# Bending a Gaussian trial state

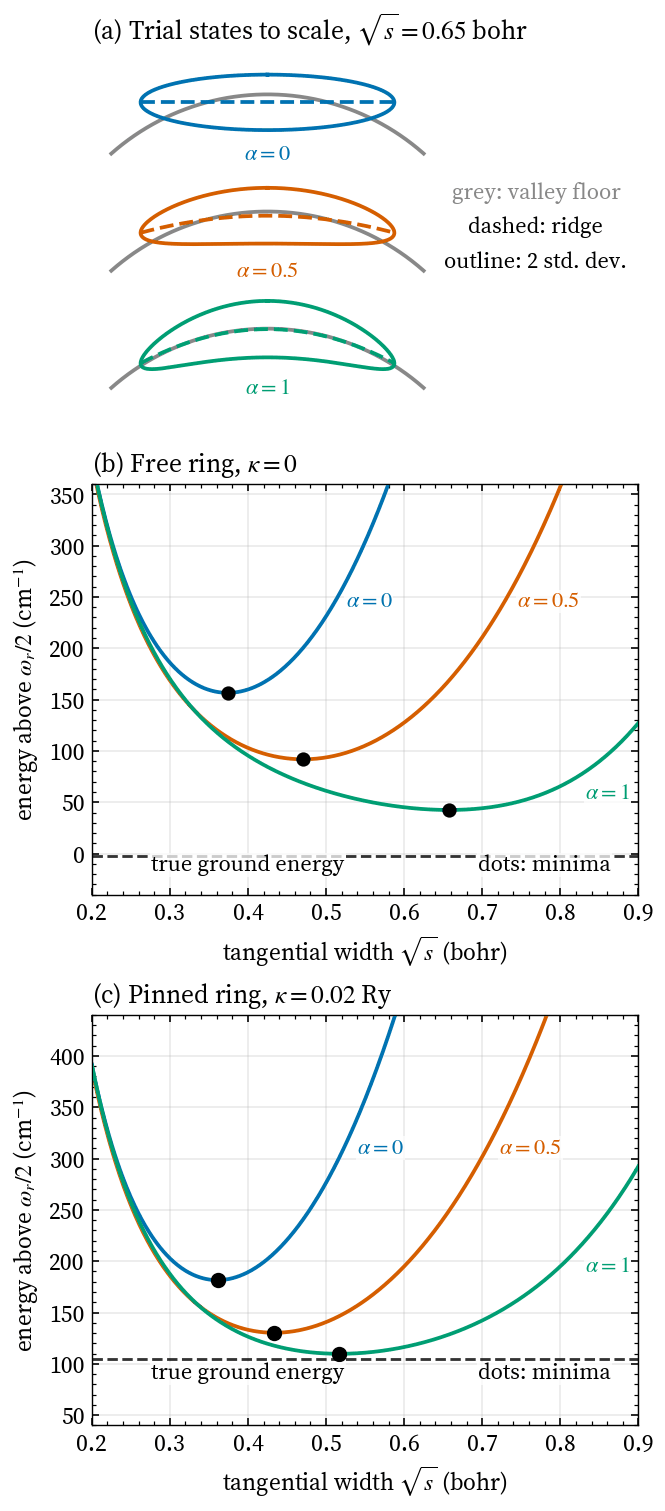

A planar model of HCl, with bond length and stiffness from Hartree–Fock, has a stiff radial spring $k$ around a ring of radius $R$. It omits stretch anharmonicity and out-of-plane rotation. The trial state is a Gaussian with tangential variance $s$, whose ridge is bent by $\alpha$; $\alpha=0$ is the ordinary self-consistent harmonic state. A potential $\kappa(1-\cos\phi)$ can pin the angle $\phi$.

To leading order on the free ring, the energy above the radial zero-point energy $\omega_r/2$ is

$$E(s)=\frac{1}{8ms}+(1-\alpha)^2\frac{ks^2}{4R^2}.$$

Use $R=2.414$ bohr, $k=0.7353$ Ry/bohr², $m=893.3$ ($\hbar=1$, electron mass $\tfrac12$).

**(a)** Predict how the optimal width scales with $\alpha$. Test this on the blue and orange minima in (b).

**(b)** What does the formula predict for $\alpha=1$? Compare with the green curve, and derive the missing term and the resulting width.

**(c)** By what factor does pinning change that term at the green minimum? Is this the main reason that the gap above the dashed line changes?

## Solution

**(a)** Setting $dE/ds=0$ gives $s^3\propto(1-\alpha)^{-2}$, so $\sqrt s\propto(1-\alpha)^{-1/3}$. Multiply the blue dot's width by $2^{1/3}=1.26$: you land on the orange dot.

**(b)** The wall term vanishes, so $E$ should fall forever. The green curve turns up instead. Its ridge is a parabola, which leaves the circular valley by $y^4/8R^3$ at tangential distance $y$. The centroid absorbs the mean; the variance remains:

$$\frac k2\,\frac{(105-9)s^4}{64R^6}=\frac{3ks^4}{4R^6}.$$

Minimizing the sum of this and $1/(8ms)$ gives $s^5=R^6/(24mk)=0.01255$, hence $\sqrt s=0.65$ bohr. The green dot lies just to the right.

**(c)** The width falls from about 0.66 to 0.52 bohr. The misfit scales as its eighth power: $(0.52/0.66)^8\approx0.15$. But it was only about 10 cm⁻¹ to begin with, while the gap falls from about 45 to 5 cm⁻¹. The main reason is localization. On the free ring the trial state pays $1/(8ms)\approx35$ cm⁻¹ for its finite width; the true state spreads evenly round the ring and pays nothing. Once pinned, the true state is localized too, so both pay a similar cost.